\subsection*{What the plot has to deliver}

\textbf{Lecturer:} A conducting tip touches an oxide film of nominally 8 nm, modelled on aluminium oxide on titanium nitride. The tip is positive, so electrons leave the nitride electrode. Let $V>0$ be the voltage across the oxide, $t$ the local thickness, $F=V/t$ the uniform field, $q>0$ the elementary charge and $I>0$ the magnitude of the current. The claim is
\begin{equation}
I=S\,A\left(\frac{V}{t}\right)^2\exp\left(-\frac{Bt}{V}\right),
\label{eq:law}
\end{equation}
\begin{equation}
\ln\frac{I}{V^2}=\ln\frac{SA}{t^2}-\frac{Bt}{V}.
\label{eq:line}
\end{equation}
Here $S$ is the effective emission area, defined as $I$ divided by the current density $J(F)$. Both arguments of the logarithms are measured in $\mathrm{A\,V^{-2}}$.

\textbf{Student:} The intercept contains both $S$ and $t$. How can one line separate them?

\textbf{Lecturer:} The slope contains $t$ without $S$. Call the slope $M$ and the intercept $b$, and take $A$ and $B$ as known. Then
\begin{equation}
t=-\frac{M}{B},\qquad S=\frac{t^2e^{b}}{A}=\frac{M^2e^{b}}{AB^2}.
\label{eq:inverse}
\end{equation}

\textbf{Student:} That is algebra on a law you have assumed. Where does the law come from?

\textbf{Lecturer:} I will derive it twice, from one barrier. The electrode is at zero temperature with Fermi energy $E_F$ above its band bottom. Electrode and oxide share one isotropic effective mass $m$, and momentum parallel to the interface is conserved. The oxide band edge starts at height $\phi$ above the Fermi level and falls linearly by $qFx$, without an image-force correction.

\subsection*{First derivation: tunnelling action and a line}

\textbf{Lecturer:} Let an electron have normal energy $W=E_F-\varepsilon$. It meets the barrier $\phi+\varepsilon-qFx$, which ends at $x=(\phi+\varepsilon)/(qF)$. The semiclassical premise is a transmission $D=\exp(-2\int\kappa\,dx)$ with unit prefactor, where $\kappa$ is the decay constant. So
\begin{equation}
D=\exp\left[-\frac{2\sqrt{2m}}{\hbar}\int_0^{(\phi+\varepsilon)/(qF)}\sqrt{\phi+\varepsilon-qFx}\;dx\right]
=\exp\left[-\frac{4\sqrt{2m}\,(\phi+\varepsilon)^{3/2}}{3\hbar qF}\right].
\label{eq:wkb}
\end{equation}
At the Fermi level, $\varepsilon=0$, the exponent is $-B/F$ with
\begin{equation}
B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q}.
\label{eq:B}
\end{equation}
Expanding to first order in $\varepsilon$ gives
\begin{equation}
D\simeq e^{-B/F}e^{-\varepsilon/d},\qquad d=\frac{\hbar qF}{2\sqrt{2m\phi}}.
\label{eq:d}
\end{equation}

\textbf{Student:} Electrons below the Fermi level also arrive. How many are there?

\textbf{Lecturer:} Count them in wavevector space. With two spins, the density of states is $2/(2\pi)^3$. At fixed $W$, the occupied parallel wavevectors fill a disc of area $2\pi m\varepsilon/\hbar^2$. The normal velocity times $dk_x$ is $dW/\hbar$. Therefore
\begin{equation}
J=\frac{qm}{2\pi^2\hbar^3}\int_0^{E_F}\varepsilon D\,d\varepsilon .
\label{eq:supply}
\end{equation}
With (\ref{eq:d}) the integral is
\begin{equation}
\int_0^{E_F}\varepsilon e^{-\varepsilon/d}d\varepsilon
=d^2\left[1-\left(1+\frac{E_F}{d}\right)e^{-E_F/d}\right].
\label{eq:remainder}
\end{equation}
For $d\ll E_F$ the bracket tends to one, and
\begin{equation}
J=A_1F^2e^{-B/F},\qquad
A_1=\frac{qm}{2\pi^2\hbar^3}\frac{\hbar^2q^2}{8m\phi}=\frac{q^3}{8\pi h\phi}.
\label{eq:A1}
\end{equation}
Here $h=2\pi\hbar$. Multiply by $S$, insert $F=V/t$, divide by $V^2$ and take the logarithm. The outcome is (\ref{eq:line}) with $A=A_1$. In the variable $1/V$, the coefficient is the slope $-Bt$, and the constant is the intercept $\ln(SA_1/t^2)$.

\subsection*{Second derivation: matched waves and a local derivative}

\textbf{Student:} The unit prefactor was put in by hand. An abrupt interface reflects waves, and you never matched any.

\textbf{Lecturer:} Then solve the wave equation and drop the action integral. Define
\begin{equation}
\ell=\left(\frac{\hbar^2}{2mqF}\right)^{1/3},\qquad
z=\frac{\phi+\varepsilon-qFx}{qF\ell}.
\end{equation}
In the oxide the normal wave obeys $d^2\psi/dz^2=z\psi$. The combination $f=\mathrm{Bi}(z)+i\,\mathrm{Ai}(z)$ travels towards the tip at large $x$. We assume no wave returns from the tip.

Write the electrode wave as $e^{ikx}+re^{-ikx}$ and the oxide wave as $Cf$. Let $z_0$ be $z$ at $x=0$, and let $K=k\ell$. Since $dz/dx=-1/\ell$, continuity of $\psi$ and $d\psi/dx$ requires
\begin{equation}
1+r=Cf(z_0),\qquad iK(1-r)=-Cf'(z_0).
\label{eq:match}
\end{equation}
Eliminating $r$ gives $2=C(f+if'/K)$. The Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\mathrm{Bi}=1/\pi$ gives the transmitted flux relative to the incident flux as $|C|^2/(\pi K)$. Hence
\begin{equation}
D=\frac{4}{\pi K(\mathrm{Ai}^2+\mathrm{Bi}^2)+\pi(\mathrm{Ai}'^2+\mathrm{Bi}'^2)/K+2},
\label{eq:airy}
\end{equation}
with all functions taken at $z_0$.

\textbf{Student:} I see no exponential there.

\textbf{Lecturer:} Take $z_0\gg1$. Then $\mathrm{Bi}^2\simeq e^{2\zeta}/(\pi\sqrt{z_0})$ and $\mathrm{Bi}'^2\simeq\sqrt{z_0}\,e^{2\zeta}/\pi$, with $\zeta=\frac{2}{3}z_0^{3/2}$. The $\mathrm{Ai}$ terms and the constant are exponentially smaller than these. With $\kappa_0=\sqrt{z_0}/\ell$,
\begin{equation}
D\simeq\frac{4k\kappa_0}{k^2+\kappa_0^2}\,e^{-2\zeta},\qquad
2\zeta=\frac{4\sqrt{2m}\,(\phi+\varepsilon)^{3/2}}{3\hbar qF}.
\label{eq:asym}
\end{equation}
The exponent at the Fermi level is again $-B/F$, now from the wave equation. There $k/\kappa_0=\sqrt{E_F/\phi}$, so the prefactor is
\begin{equation}
P=\frac{4\sqrt{E_F\phi}}{E_F+\phi}.
\label{eq:P}
\end{equation}
For $d\ll\phi$ and $d\ll E_F$, keep $P$ fixed and expand $2\zeta$ to first order. Its derivative with respect to $\varepsilon$ at $\varepsilon=0$ is $2\sqrt{2m\phi}/(\hbar qF)=1/d$.

\textbf{Student:} And now you reuse the disc of wavevectors?

\textbf{Lecturer:} No, count transverse channels at fixed total energy. Let $\eta$ be the depth of the total energy below $E_F$ and $E_\parallel$ the transverse energy, so $\varepsilon=\eta+E_\parallel$. Per area and spin there are $m\,dE_\parallel/(2\pi\hbar^2)$ channels, each carrying $qD\,d\eta/h$. With two spins, and with the upper limits extended to infinity for $d\ll E_F$,
\begin{equation}
J=\frac{2q}{h}\frac{m}{2\pi\hbar^2}Pe^{-B/F}
\int_0^\infty\!d\eta\int_0^\infty\!dE_\parallel\,e^{-(\eta+E_\parallel)/d}
=\frac{qm\,d^2}{2\pi^2\hbar^3}Pe^{-B/F}.
\label{eq:channels}
\end{equation}
Inserting $d$ gives $J=A_2F^2e^{-B/F}$ with $A_2=Pq^3/(8\pi h\phi)$.

To reach the plot, measure the local exponent $p=(V/I)\,dI/dV$. At fixed $t$ and $S$, the current $I=SJ(V/t)$ gives
\begin{equation}
p=2+\frac{Bt}{V}.
\label{eq:p}
\end{equation}
Let $X=1/V$ and $Y=\ln(I/V^2)$. Since $dV/dX=-V^2$,
\begin{equation}
\frac{dY}{dX}=-V^2\,\frac{p-2}{V}=-V(p-2)=-Bt.
\end{equation}
This derivative does not depend on $V$, so the plot is a line. Its intercept is $Y-X\,dY/dX=Y+p-2=\ln(SA_2/t^2)$. That is (\ref{eq:line}) again, with $A=A_2$.

\subsection*{One pixel, worked through}

\textbf{Student:} Give me numbers. And which $A$ is the known one?

\textbf{Lecturer:} The model parameters are an assumed barrier of 2 eV, an assumed mass of 0.3 free-electron masses and an assumed Fermi energy of 5 eV. They give $B=$ 10.6 V/nm and $A_1=$ 771 $\mathrm{nA\,V^{-2}}$. Two made-up readings at one pixel are 40 pA at 6 V and 2 nA at 8 V. Their line has
\begin{equation}
M=\frac{\ln(I_2/V_2^2)-\ln(I_1/V_1^2)}{1/V_2-1/V_1}.
\end{equation}
This slope is $-$80.1 V, and $e^b$ is 695 $\mathrm{nA\,V^{-2}}$. By (\ref{eq:inverse}), the local thickness is 7.57 nm, below the nominal value.

The area depends on $A$. With $A_1$ it is 51.7 $\mathrm{nm^2}$. With $A_2$, where $P=$ 1.81, it is 28.6 $\mathrm{nm^2}$. For the abrupt interface specified here, wave matching supplies the prefactor, so $A_2$ is the consistent choice. The thickness is the same for both, because the slope does not contain $A$.

The inverse voltage $1/V$ is varied in the plot of $I/V^2$ on a logarithmic scale, with $A=A_1$ and the barrier, mass and Fermi energy held at the values above; the line through the two readings is extended to its intercept at $1/V=0$. Raising the area from 51.7 to 517 $\mathrm{nm^2}$ at fixed thickness shifts the line upwards without turning it. Raising the thickness from 7.57 to 9.46 nm at fixed area makes the line steeper and also lowers its intercept.

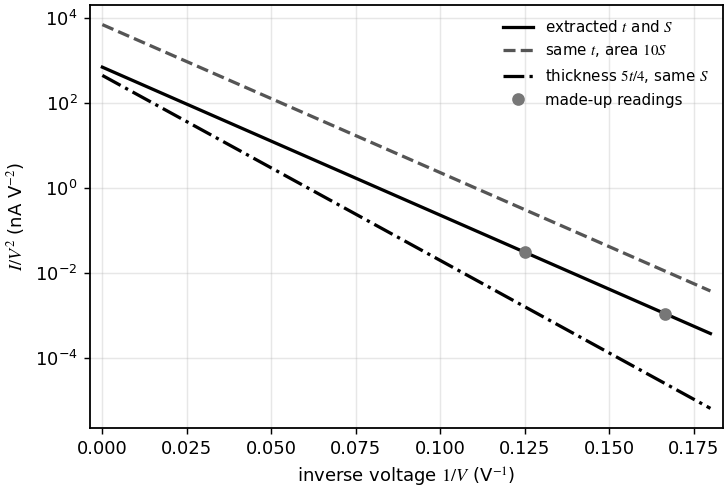

\textbf{Student:} You used $d\ll\phi$ and $z_0\gg1$. Does this pixel allow that?

\textbf{Lecturer:} At the higher voltage, $d$ is 133 meV. Put the full exponent (\ref{eq:wkb}) into (\ref{eq:supply}) and divide by the leading-order current (\ref{eq:A1}). The quotient is 0.935 at the lower voltage and 0.916 at the higher one. For a Fermi-level electron at the higher voltage, (\ref{eq:airy}) divided by (\ref{eq:asym}) is 0.990. The extracted values are therefore those of the leading-order law.

\textbf{Student:} What if your assumed barrier is wrong?

\textbf{Lecturer:} At a fixed measured slope and intercept, (\ref{eq:inverse}) and (\ref{eq:B}) give $t\propto m^{-1/2}\phi^{-3/2}$. With $A_1\propto1/\phi$, they also give $S\propto m^{-1}\phi^{-2}$. With $A_2$, divide that area by $P$. The thickness and area are thus results of the model and inherit its parameters.

\subsection*{What each route assumes}

\textbf{Student:} So what did the two derivations share?

\textbf{Lecturer:} They share the uniform field, zero temperature, the single mass, conserved parallel momentum and the linear barrier. Both need $qV>\phi$, so that a Fermi-level electron leaves the barrier inside the oxide. Both take $d\ll\phi$ and $d\ll E_F$, and both hold $S$ and $t$ fixed during the voltage sweep.

The first route assumes the semiclassical transmission with unit prefactor. It reads the thickness and area from the coefficients of a line.

The second route assumes an abrupt interface, no wave returning from the tip, and $z_0\gg1$. It derives the prefactor and obtains the line from a local derivative.

\textbf{Student:} Then the slope gives me $t$ by either route, and I must name the barrier model when I quote $S$.

\textbf{Lecturer:} Yes: $t=-M/B$ for both, and $S=t^2e^b/A$ with the $A$ of the named model.